# Appendix: Inferring the best gettering temperature for cobalt and an Al-Si melt

## Model and conventions

A silicon wafer contains dissolved Co and carries an Al-Si melt on one face. The melt is taken to be liquid at every temperature used below, so all anneals lie above the eutectic. Each anneal runs at one fixed temperature $T$, and ramps are left out. The symbol $f$ denotes the amount of Co left in the silicon divided by the initial amount, and the melt starts free of Co.

Silicon and melt are treated as two well-mixed reservoirs that exchange Co at first-order rates $u$ (into the melt) and $v$ (back). Conservation of Co gives

$$\frac{df}{dt}=-uf+v(1-f),\qquad f(0)=1 .$$

With $r=u+v$ and $R=v/(u+v)$ the solution is

$$f=R+(1-R)e^{-rt}. \tag{1}$$

Here $R$ is the equilibrium residue and $1/r$ is the time constant. Both are assumed to follow Arrhenius laws over the temperatures used:

$$R=R_0e^{-H\beta},\qquad r=r_0e^{-Q\beta},\qquad \beta=\frac{1}{k_BT},\qquad H,Q>0. \tag{2}$$

Heating therefore speeds up gettering but raises the residue. The four unknowns are $R_0$, $H$, $r_0$ and $Q$.

## The optimum for a given time

Let $x=rt$ be the anneal time counted in time constants, and let $a=H/Q$. At fixed $t$, equation (2) gives $dR/d\beta=-HR$ and $dx/d\beta=-Qx$. Differentiating (1) yields

$$\frac{df}{d\beta}=Qxe^{-x}(1-R)-HR(1-e^{-x}).$$

Setting this to zero gives

$$\frac{x}{e^{x}-1}=\frac{aR}{1-R}. \tag{3}$$

For $R\ll1$ and $e^{-x}\ll1$, the fraction left and the condition for its optimum become

$$f\simeq R+e^{-x},\qquad xe^{-x}=aR. \tag{4}$$

At a given $R$ with $aR<1/e$, the second equation has one root below $x=1$ and one above. The small root has $e^{-x}>1/e$, so more than $1/e$ of the Co is left there. The large root is the useful one. The second derivative of the simplified $f$ is

$$\frac{d^2f}{d\beta^2}=H^2R+Q^2x(x-1)e^{-x},$$

which at a stationary point equals

$$HR\,[H+Q(x-1)]. \tag{5}$$

This is positive for $x>1$, so the large root is a minimum. If $H\ge Q$, expression (5) is positive at every stationary point. Two minima would need a maximum between them, so the minimum is then unique.

Substituting (4) into $f$ gives the least fraction left,

$$f_*=R\left(1+\frac{a}{x}\right). \tag{6}$$

The logarithm of (4) reads $x=L+\ln x$ with $L=\ln[1/(aR)]$. Since $\ln x\ge0$ for $x\ge1$, and $\ln x\le x/e$ for all $x>0$,

$$L\le x\le\frac{e}{e-1}\,L. \tag{7}$$

The best anneal thus lasts a number of time constants that is logarithmic in $1/(aR)$.

## The data

The following readings are made for this exercise and rounded as measured fractions would be. The parameters inferred from them belong to this model data set and are not measured properties of Co. At each of two temperatures, one sample is annealed for 120 s and another for 3600 s. The long anneal is read as the equilibrium residue.

| Label $i$ | Temperature $T_i$ (K) | Fraction left after short anneal, $f_i$ | Fraction left after long anneal, $R_i$ |
|---|---|---|---|
| 1 | 1000 | 0.48 | 4.1 × 10⁻⁴ |
| 2 | 1200 | 0.036 | 3.1 × 10⁻³ |

The errors of the four readings are independent. The relative standard error is 0.03 for each $f_i$ and 0.05 for each $R_i$. Temperatures and times are taken as free of error.

**Problem.** Find $H$, $Q$, $R_0$ and $r_0$. Then find the fixed temperature that leaves the least Co after 600 s (ten minutes), with its standard error.

## Inference of the parameters

Let $t_s$ be the short anneal time. Solving (1) for the exponent gives

$$y_i=r_it_s=\ln\frac{1-R_i}{f_i-R_i}. \tag{8}$$

The readings yield $y_1=$ 0.734 and $y_2=$ 3.41, hence $r_1=$ 0.00612 s⁻¹ and $r_2=$ 0.0284 s⁻¹.

These rates allow a check of the long anneals. By (1), the transient still present at $T_1$ is at most $e^{-r_1t_p}$, with $t_p$ the long anneal time. This is a share 6.6 × 10⁻⁷ of the reading $R_1$. At $T_2$ both the rate and the residue are larger, so the share is smaller still. Both shares lie far below the relative error of the readings, and the identification of the long readings with $R_i$ is consistent.

Define the logarithmic ratios

$$\Lambda_R=\ln\frac{R_2}{R_1},\qquad \Lambda_r=\ln\frac{y_2}{y_1},\qquad \Delta\beta=\frac{1}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right).$$

Equation (2) then gives

$$H=\frac{\Lambda_R}{\Delta\beta},\qquad Q=\frac{\Lambda_r}{\Delta\beta},\qquad a=\frac{\Lambda_R}{\Lambda_r}. \tag{9}$$

Multiplying $\ln R_i=\ln R_0-H/(k_BT_i)$ by $T_i$ and subtracting the two equations eliminates $H$. The same step for the rate eliminates $Q$:

$$\ln R_0=\frac{T_2\ln R_2-T_1\ln R_1}{T_2-T_1},\qquad \ln r_0=\frac{T_2\ln r_2-T_1\ln r_1}{T_2-T_1}, \tag{10}$$

where the rates are expressed in s⁻¹. The results are

- $H=$ 1.05 eV and $Q=$ 0.79 eV, so $a=$ 1.32;
- $R_0=$ 77 and $r_0=$ 61 s⁻¹.

A prefactor $R_0$ above 1 does not conflict with $R\ll1$, because (2) is used between $T_1$ and $T_2$, where $R$ lies between the two readings.

## The ten-minute optimum

Between the two data temperatures it is convenient to write

$$\frac1T=\frac{w}{T_1}+\frac{1-w}{T_2},\qquad 0\le w\le1 .$$

The Arrhenius laws become

$$R=R_1^{\,w}R_2^{\,1-w},\qquad x=\frac{t}{t_s}\,y_1^{\,w}y_2^{\,1-w}.$$

Condition (4) is now one equation for $w$:

$$G(w)=\ln x-x-\ln R-\ln a=0. \tag{11}$$

Its slope is

$$G'(w)=S=\Lambda_r(x-1)+\Lambda_R .$$

For $t=$ 600 s, $x$ exceeds 1 over the whole interval, so $S>0$ and there is at most one root. Numerical solution gives $w=$ 0.449, which corresponds to

$$T_*=\left(\frac{w}{T_1}+\frac{1-w}{T_2}\right)^{-1}.$$

The optimum temperature is $T_*=$ 1101.1 K. There the residue is $R=$ 0.00125, the anneal lasts $x=$ 8.56 time constants, and (6) gives $f_*=$ 0.00144. The bounds (7) are 6.41 and 10.1. Since $H>Q$, this minimum is unique. Solving (3) in place of (4) moves the temperature by 0.016 K.

## How errors in the data carry through

Let $\varepsilon_i=\delta f_i/f_i$ and $\eta_i=\delta R_i/R_i$, with standard errors $\sigma_f$ and $\sigma_R$. All errors are carried to first order. Differentiating (8) gives

$$\delta\ln r_i=-p_i\varepsilon_i+q_i\eta_i, \tag{12}$$

$$p_i=\frac{f_i}{y_i(f_i-R_i)},\qquad q_i=\frac{R_i(1-f_i)}{y_i(1-R_i)(f_i-R_i)} .$$

The variance of $\ln r_i$ is therefore $V_i=p_i^2\sigma_f^2+q_i^2\sigma_R^2$. From (9) and (10),

$$\sigma_H=\frac{\sqrt2\,\sigma_R}{\Delta\beta},\qquad \sigma_Q=\frac{\sqrt{V_1+V_2}}{\Delta\beta},$$

$$\sigma_{\ln R_0}=\frac{\sigma_R\sqrt{T_1^2+T_2^2}}{T_2-T_1},\qquad \sigma_{\ln r_0}=\frac{\sqrt{T_1^2V_1+T_2^2V_2}}{T_2-T_1}.$$

The values are $\sigma_H=$ 0.037 eV, $\sigma_Q=$ 0.022 eV, $\sigma_{\ln R_0}=$ 0.39 and $\sigma_{\ln r_0}=$ 0.21.

These parameter errors are correlated, since they share the same readings. The error of $T_*$ is therefore traced to the readings themselves. Varying (11) gives

$$S\,\delta w=(x-1)\,\delta\ln r+\delta\ln R+\frac{\delta\Lambda_R}{\Lambda_R}-\frac{\delta\Lambda_r}{\Lambda_r},$$

where $\delta\ln r$ and $\delta\ln R$ are taken at fixed $w$. They equal $w\,\delta\ln r_1+(1-w)\,\delta\ln r_2$ and $w\eta_1+(1-w)\eta_2$. Collecting terms,

$$S\,\delta w=\sum_{i=1}^{2}\left[-A_ip_i\varepsilon_i+(B_i+A_iq_i)\eta_i\right], \tag{13}$$

with

$$A_1=(x-1)w+\frac1{\Lambda_r},\qquad A_2=(x-1)(1-w)-\frac1{\Lambda_r},$$

$$B_1=w-\frac1{\Lambda_R},\qquad B_2=1-w+\frac1{\Lambda_R}.$$

Independence of the readings then yields

$$\sigma_w^2=\frac1{S^2}\sum_{i=1}^{2}\left[A_i^2p_i^2\sigma_f^2+(B_i+A_iq_i)^2\sigma_R^2\right],\qquad \sigma_T=T_*^2\left(\frac1{T_1}-\frac1{T_2}\right)\sigma_w .$$

The result is $T_*=$ 1101.1 ± 2.6 K. The largest of the four contributions comes from the short anneal at $T_1$.

The least fraction left has a simpler error. At the minimum, the shift of $w$ does not contribute to first order, and $xe^{-x}=aR$, so

$$\delta f_*=R\,(\delta\ln R-a\,\delta\ln r). \tag{14}$$

With $w_1=w$ and $w_2=1-w$, inserting (12) gives

$$\sigma_{f_*}^2=R^2\sum_{i=1}^{2}w_i^2\left[(1-aq_i)^2\sigma_R^2+a^2p_i^2\sigma_f^2\right],$$

and hence $\sigma_{f_*}=$ 5.4 × 10⁻⁵.

An anneal set at a temperature displaced by $\delta w$ from the true optimum leaves an excess. Expression (5), rewritten in $w$, gives

$$\delta f=\tfrac12\Lambda_RRS\,(\delta w)^2 .$$

For a displacement of one standard error $\sigma_w$, the excess is 0.20 % of $f_*$. The uncertainty in the optimum temperature thus costs less than the uncertainty $\sigma_{f_*}$ in the predicted fraction itself.

## Effect of a longer anneal

At fixed $w$, $\partial G/\partial\ln t=1-x$. Hence

$$\frac{dw}{d\ln t}=\frac{x-1}{S}. \tag{15}$$

This is positive for $x>1$, and a larger $w$ means a lower temperature. Solving (11) again for 1200 s gives an optimum at 1028.0 K with $x=$ 9.44. Doubling the time lowers the best temperature by 73.1 K and adds 0.88 time constants, while the least fraction left falls from 0.00144 to 6.50 × 10⁻⁴.

Toward high temperature the curves for both anneal times merge into the equilibrium residue $R$, while toward low temperature they rise above it. They show $f$ from (1) against the anneal temperature for fixed times of 600 s and 1200 s, with the inferred parameters in (2). The vertical lines mark the optimum temperatures found from (11), and the minimum for the longer anneal is both cooler and deeper.

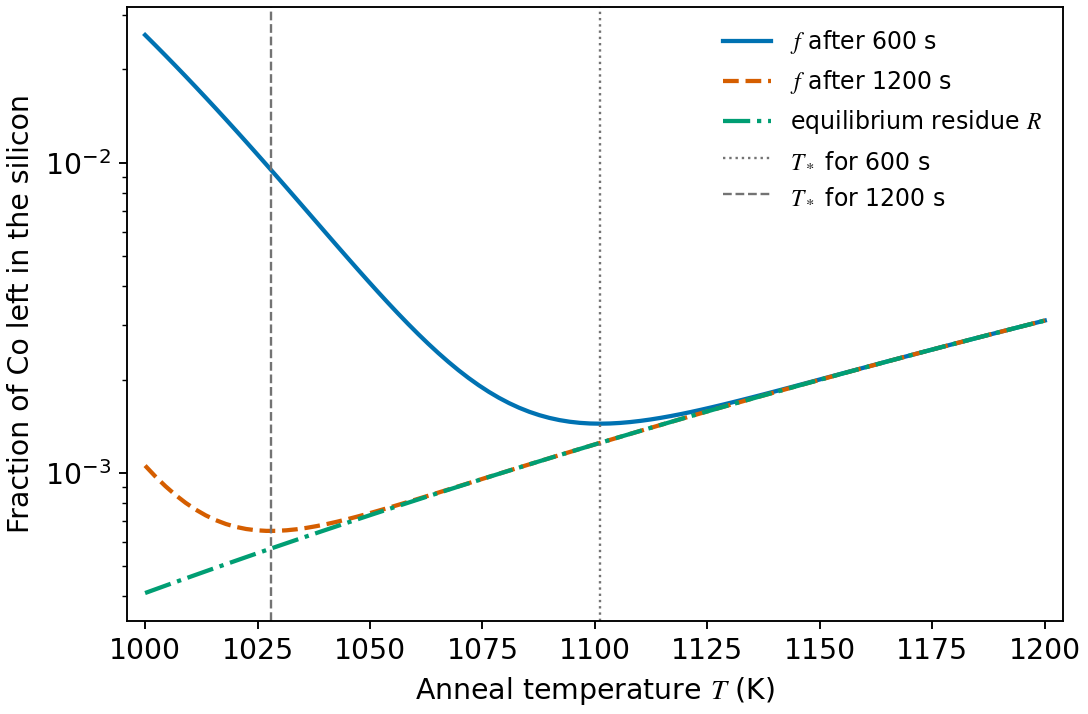

